# Capillary pull-in of an isolated line pair

Two equal lines of width $w$ and height $H$ stand a distance $s$ apart, wall to wall. Their common gap holds a liquid of surface tension $\gamma$, and their outer faces are dry. The problems below establish, one factor at a time, that the pair pulls in when each tip has moved by $s/4$, and that this happens at the height given by

$$H_c^4=\frac{E'w^3s^2}{24\,\gamma\cos\theta}.$$

**Conventions.** The coordinate $z$ runs upward from the base. The deflection $y(z)$ of a line counts positive toward the gap, and $u=y(H)$ is the tip deflection. The two lines deform as mirror images. Forces, moments and energies are taken per unit length along the lines. The suction $p$ is the gas pressure minus the liquid pressure. The angle $\theta$ is the receding contact angle, measured through the liquid, with $0\le\theta<\pi/2$.

**Premises.**

- (A) The lines are infinitely long, homogeneous, isotropic and linearly elastic, with Young's modulus $E$ and Poisson's ratio $\nu$. They are free of stress when dry and are clamped to a rigid substrate.
- (B) Each line bends as an Euler–Bernoulli beam with small slopes, under loads normal to its face.
- (C) The liquid is at rest, gravity is omitted, the gas pressure is uniform, and $\gamma$ and $\theta$ are constants.
- (D) The suction is the sole load, and the walls count as upright where the meniscus meets them.

Problem 6 relaxes (D), and Problem 7 relaxes (B).

## 1. Beside $E'$: why not Young's modulus?

**Problem.** Find the bending stiffness of one line and the largest stress that a bending moment $M$ produces in it.

**Solution.** Let $x$ run across the line from its midplane toward the gap. A curvature $y''$ gives the vertical strain $\varepsilon_z=-xy''$. In beam theory the stress across the width is set to zero. Along its infinite length the line cannot stretch, so a stress $\sigma_\parallel$ builds up in that direction. Hooke's law reads

$$0=\sigma_\parallel-\nu\sigma_z,\qquad E\varepsilon_z=\sigma_z-\nu\sigma_\parallel .$$

Eliminating $\sigma_\parallel$ gives $\sigma_z=E'\varepsilon_z$ with the plane-strain modulus $E'=E/(1-\nu^2)$. The moment of this stress is

$$M=-\int_{-w/2}^{w/2}x\,\sigma_z\,dx=Dy'',\qquad D=\frac{E'w^3}{12}.\tag{1}$$

The stress is largest at the faces, where its magnitude is $E'(w/2)M/D=6M/w^2$.

## 2. Beside $s-2u$: which gap sets the pressure?

**Problem.** The gap between bent lines is $s-2y(z)$ and varies with height. Find the load on a wall when the meniscus spans the tips.

**Solution.** By (C) the liquid has a single pressure, so $p$ is the same at every depth. Its value is fixed at the meniscus, which by the Young–Laplace law is a circular arc of radius $\gamma/p$.

Let $\psi$ be the angle between the downward vertical and the meniscus at either of its edges. The pressure difference pushes the meniscus down with the force $p(s-2u)$. Surface tension holds it up with $\gamma\cos\psi$ at each edge. The balance is

$$p=\frac{2\gamma\cos\psi}{s-2u}.\tag{2}$$

On an upright wall with the contact line about to recede, $\psi=\theta$. The outer face feels the gas pressure, so the net load on each line is $p$, directed toward the gap.

The local gap below the meniscus does not enter (2). A model with a uniform gap $s-2u$ therefore gives the same load as the bent walls, provided that $u$ is the deflection at the tip.

## 3. Beside "one mode": which shape, and which stiffness?

**Problem.** Solve for the deflection under a uniform suction, and reduce the line to a single spring.

**Solution.** The load above the height $z$ has the resultant $p(H-z)$ and the lever arm $(H-z)/2$. With (1),

$$Dy''=\tfrac12\,p\,(H-z)^2 .$$

Two integrations with the clamp conditions $y(0)=y'(0)=0$ give

$$y(z)=\frac{p\,z^2\,(6H^2-4Hz+z^2)}{24D}.$$

The tip deflection and tip slope are

$$u=\frac{pH^4}{8D},\qquad y'(H)=\frac{pH^3}{6D}.\tag{3}$$

Hence $y=u\,f(z/H)$ with $f(\zeta)=\zeta^2(6-4\zeta+\zeta^2)/3$. This shape does not depend on $p$. Since the load stays uniform however far the lines bend, every equilibrium with the meniscus at the tips has this shape, and restricting the motion to the mode $f$ loses none of them.

The curvature of the mode is $y''=4u(1-z/H)^2/H^2$, and its mean deflection is $2u/5$. The bending energy and the work of the suction in a small displacement are therefore

$$\frac D2\int_0^H y''^2\,dz=\frac12ku^2,\qquad k=\frac{16D}{5H^3},$$

$$\int_0^H p\,\delta y\,dz=\frac25\,pH\,\delta u .$$

The spring $k$ is driven by the force $2pH/5$. Setting $ku=2pH/5$ returns the deflection in (3).

## 4. Beside $s/4$ and 24: where does equilibrium end?

**Problem.** Hold the meniscus at the tips with $\psi=\theta$, and let liquid flow freely into or out of the gap. Find the equilibria, their stability within the mode $f$, and the greatest height at which one exists.

**Solution.** Inserting (2) into (3) gives

$$u\,(s-2u)=\frac{\gamma\cos\theta\,H^4}{4D}.\tag{4}$$

Completing the square turns the left side into $s^2/8-2(u-s/4)^2$. It has its maximum $s^2/8$ at $u=s/4$, whereas the right side grows without bound with $H$. A solution exists up to the height at which the right side equals $s^2/8$:

$$\boxed{H_c^4=\frac{Ds^2}{2\gamma\cos\theta}=\frac{E'w^3s^2}{24\,\gamma\cos\theta},\qquad u_c=\frac s4 .}\tag{5}$$

The factor 24 is the 12 of the cross-section in (1) times the 2 in the first form of (5). Below $H_c$ there are two roots,

$$u_\pm=\frac s4\left[1\pm\sqrt{1-(H/H_c)^4}\right].\tag{6}$$

To decide their stability, write the net force on the mode, positive toward the gap:

$$F(u)=\frac{4\gamma H\cos\theta}{5\,(s-2u)}-ku .$$

The derivative of the first term is that term times $2/(s-2u)$. At an equilibrium the term equals $ku$, so

$$\frac{dF}{du}=\frac{2ku}{s-2u}-k=-k\,\frac{s-4u}{s-2u}.$$

The force is restoring for $u<s/4$. Thus $u_-$ is stable and $u_+$ is unstable, and the two merge at $H_c$. For $H>H_c$ the force is positive throughout $0\le u<s/2$ and drives the tips into contact.

At the threshold half of the gap is still open, and the suction is $p_c=4\gamma\cos\theta/s$, twice its value between straight lines. If the suction were frozen at $2\gamma\cos\theta/s$, equation (3) would give contact, $u=s/2$, at $H^4=4H_c^4$. The growth of the suction with deflection thus lowers the limiting height by a factor $\sqrt2$.

## 5. Beside "drying": why the full height and the receding angle?

**Problem.** Drying of the gap starts from a flat meniscus, $\psi=\pi/2$. Take the contact lines to stay on the sharp top edges while $\psi>\theta$ and to move down the walls once $\psi=\theta$. Show that (5) decides whether they are released, and that no later stage bends the lines further.

**Solution.** While the contact lines are pinned, $\psi$ is free, and (4) holds with $\psi$ in place of $\theta$. Eliminating $D$ by (5) gives the branch of equilibria that starts from the flat meniscus:

$$\cos\psi=\cos\theta\left(\frac{H_c}{H}\right)^4\frac{8u\,(s-2u)}{s^2}.\tag{7}$$

The last factor rises from 0 to 1 at $u=s/4$ and returns to 0 at $u=s/2$. For $H<H_c$ the angle reaches $\theta$ at $u=u_-$, and the contact lines are released. For $H>H_c$, $\cos\psi$ stays below $\cos\theta$ along the whole branch. The meniscus then remains on the edges until the branch ends with the tips in contact.

After release, let the meniscus stand at a height $h<H$. The dry part above it carries no load and stays straight. The wet part is the beam of Problem 3 with $h$ in place of $H$, so $y(h)$ is the root $u_-$ of (6) with the same replacement. This root exists because $h<H<H_c$. Adding the straight part by means of (3) gives the tip deflection

$$u=\frac{ph^4}{8D}+(H-h)\frac{ph^3}{6D}=\frac{p\,h^3(4H-h)}{24D}.$$

As $h$ falls, $y(h)$ falls, and so does $p=2\gamma\cos\theta/[s-2y(h)]$. The factor $h^3(4H-h)$ falls too, because its derivative $4h^2(3H-h)$ is positive. The lines therefore straighten as the level drops, and their deflection is greatest at the moment of release.

## 6. Beside $\cos\theta$: what becomes of $\sin\theta$?

**Problem.** Drop (D). Include the pull of the meniscus on the contact line normal to the wall, and include the tilt $\varphi=y'(H)$ of the wall to first order in the meniscus balance. Find the greatest height $H_1$ that allows an equilibrium with the contact angle $\theta$ at the tips.

**Solution.** The normal pull is a tip force $T=\gamma\sin\theta$ toward the gap. It adds the moment $T(H-z)$, and integration as in Problem 3 gives

$$u=\frac{pH^4}{8D}+\frac{TH^3}{3D},\qquad \varphi=\frac{pH^3}{6D}+\frac{TH^2}{2D}.$$

The wall leans toward the gap, so the direction down the wall points away from the gap by the angle $\varphi$. The meniscus leaves the wall at the angle $\theta$ from that direction, which makes $\psi=\theta-\varphi$. To first order, $\cos\psi=\cos\theta+\varphi\sin\theta$, and (2) becomes

$$p\,(s-2u)=2\gamma\cos\theta+2T\varphi .$$

Inserting $u$ and $\varphi$ leaves a quadratic equation for the suction:

$$\frac{H^4}{4D}\,p^2-\left(s-\frac{TH^3}{D}\right)p+2\gamma\cos\theta+\frac{T^2H^2}{D}=0 .$$

The terms in $T^2$ cancel in its discriminant, which is

$$\Delta=s^2-\frac{2sTH^3}{D}-\frac{2\gamma\cos\theta\,H^4}{D}.$$

The discriminant decreases with $H$. As long as $\Delta\ge0$, we have $TH^3/D<s/2$, so the roots are positive. They merge at $\Delta=0$, which by (5) means

$$H_1^4+s\tan\theta\,H_1^3=H_c^4 .\tag{8}$$

The left side is at least $H_1^4$, and by the binomial theorem it is at most $(H_1+\tfrac14s\tan\theta)^4$. Hence

$$0\le H_c-H_1\le\tfrac14\,s\tan\theta .$$

The two effects lower the critical height by a fraction of at most $s\tan\theta/(4H_c)$. Equation (5) is the limit of (8) for $s\tan\theta\ll H_c$.

## 7. Beside $H^4$: what does shear add?

**Problem.** Restore (D), and let the line also deform in shear as a Timoshenko beam. Use the shear modulus $G=E/[2(1+\nu)]$ and adopt the shear coefficient $\kappa=5/6$. Find the critical height $H_2$.

**Solution.** The shear force $p(H-z)$ adds the slope $p(H-z)/(\kappa Gw)$. Its integral over the height adds $pH^2/(2\kappa Gw)$ to the tip deflection, so

$$u=\frac{p\,(H^4+\ell^2H^2)}{8D},\qquad \ell^2=\frac{4D}{\kappa Gw}=\frac{4w^2}{5(1-\nu)}.$$

The deflection is still proportional to $p$. Equation (4) therefore keeps its left side, and the roots still merge at $u=s/4$. On the right side $H^4+\ell^2H^2$ replaces $H^4$. The threshold is $H_2^4+\ell^2H_2^2=H_c^4$, or

$$H_2^2=\sqrt{H_c^4+\tfrac14\ell^4}-\tfrac12\ell^2 .\tag{9}$$

Equation (5) is the limit of (9) for $\ell\ll H_c$.

## 8. Beside the numbers: 30 nm resist lines in drying water

**Problem.** Two polymer resist lines of width 30 nm stand 30 nm apart, and the last rinse water is in their common gap. For the resist assume a Young's modulus of 2 GPa and a Poisson's ratio of 0.35. For the water assume a surface tension of 0.07 N/m and a receding angle of 60°. These four values are assumed parameters, and the results belong to the model they define.

(a) Find the critical height, with the suction and the base stress at the threshold.

(b) Decide what happens to pairs of height 70 nm and 100 nm.

(c) Find the change of gap or of liquid that brings the taller pair to the threshold.

(d) Check the verdicts of (b) against Problems 6 and 7.

**Solution.** (a) The plane-strain modulus is 2.28 GPa. Equation (5) gives a critical height of **90.1 nm**, an aspect ratio $H_c/w$ of 3.00. At the threshold each tip has moved by 7.50 nm, and the suction is 4.67 MPa.

The moment at the base is $pH^2/2$. By Problem 1 the bending stress there is $3p_cH_c^2/w^2$, which is 126 MPa. Premise (A) requires the model resist to remain linearly elastic up to this stress.

(b) The pair of height 70 nm lies below $H_c$. By (6) each tip has moved by 1.52 nm when the contact lines are released, under a suction of 2.60 MPa. By Problem 5 the lines then straighten as the gap empties.

The pair of height 100 nm lies above $H_c$. By (7) the smallest angle its meniscus reaches is 70.8°, which exceeds the receding angle. The contact lines stay on the edges, and the tips are drawn together.

(c) By (5), $H_c^4$ is proportional to $s^2/(\gamma\cos\theta)$. With the same liquid, the gap must widen to $s\,(H/H_c)^2$, which is 36.9 nm. With the same gap, $\gamma\cos\theta$ must be multiplied by $(H_c/H)^4$, which is 0.659.

(d) The length $s\tan\theta$ is 52.0 nm, and $\ell$ is 33.3 nm. Taking the two extensions one at a time gives the following heights.

| Model | Equation | Critical height (nm) | Reduction from $H_c$ (%) |
|---|---|---|---|
| Bending under suction | (5) | 90.1 | 0 |
| With contact-line pull and wall tilt | (8) | 79.5 | 12 |
| With shear | (9) | 87.1 | 3.4 |

For these parameters the contact-line pull and the tilt together lower the threshold more than shear does. Their shift of 10.7 nm lies within the bound of 13.0 nm from Problem 6. All three critical heights fall between 70 nm and 100 nm, so in each of the three models the shorter pair has an equilibrium at the receding angle with its gap open, and the taller pair pulls in.

The height $H$ at which a tip deflection $u$ is an equilibrium at the receding angle is plotted for the three models, with $w$ = 30 nm, $s$ = 30 nm and the assumed values for resist and water. The maximum of each curve is its critical height; for bending under suction it lies at $u=s/4$, where the stable root $u_-$ on the left meets the unstable root $u_+$ on the right. The level of the shorter pair cuts every curve twice, while that of the taller pair passes above all three.

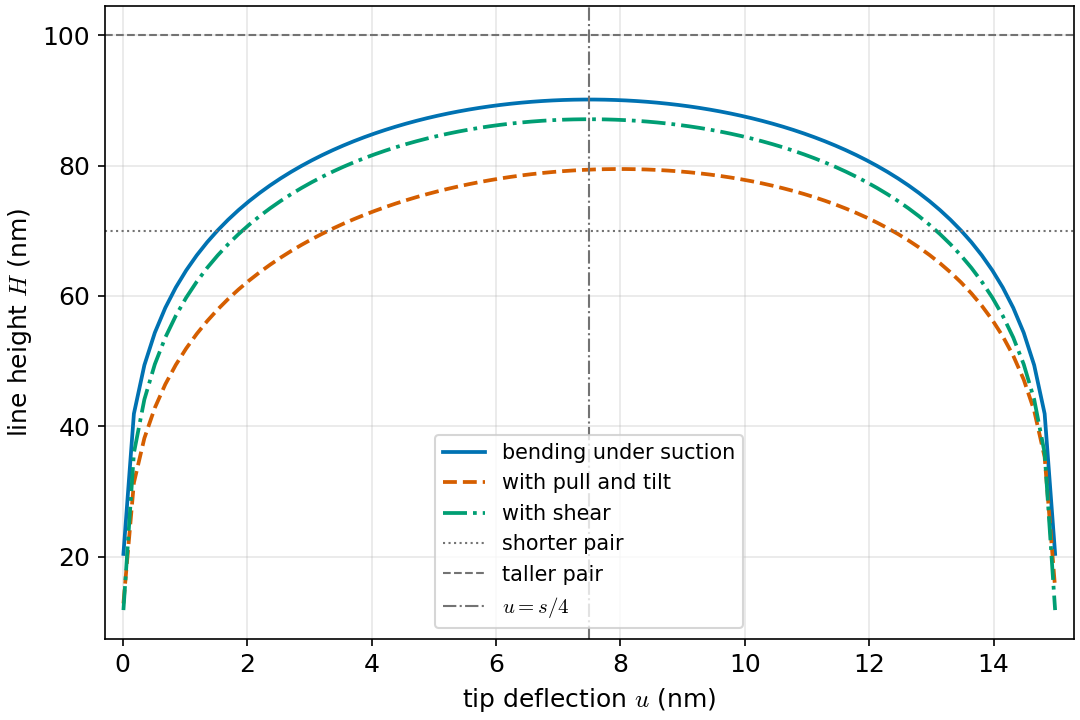

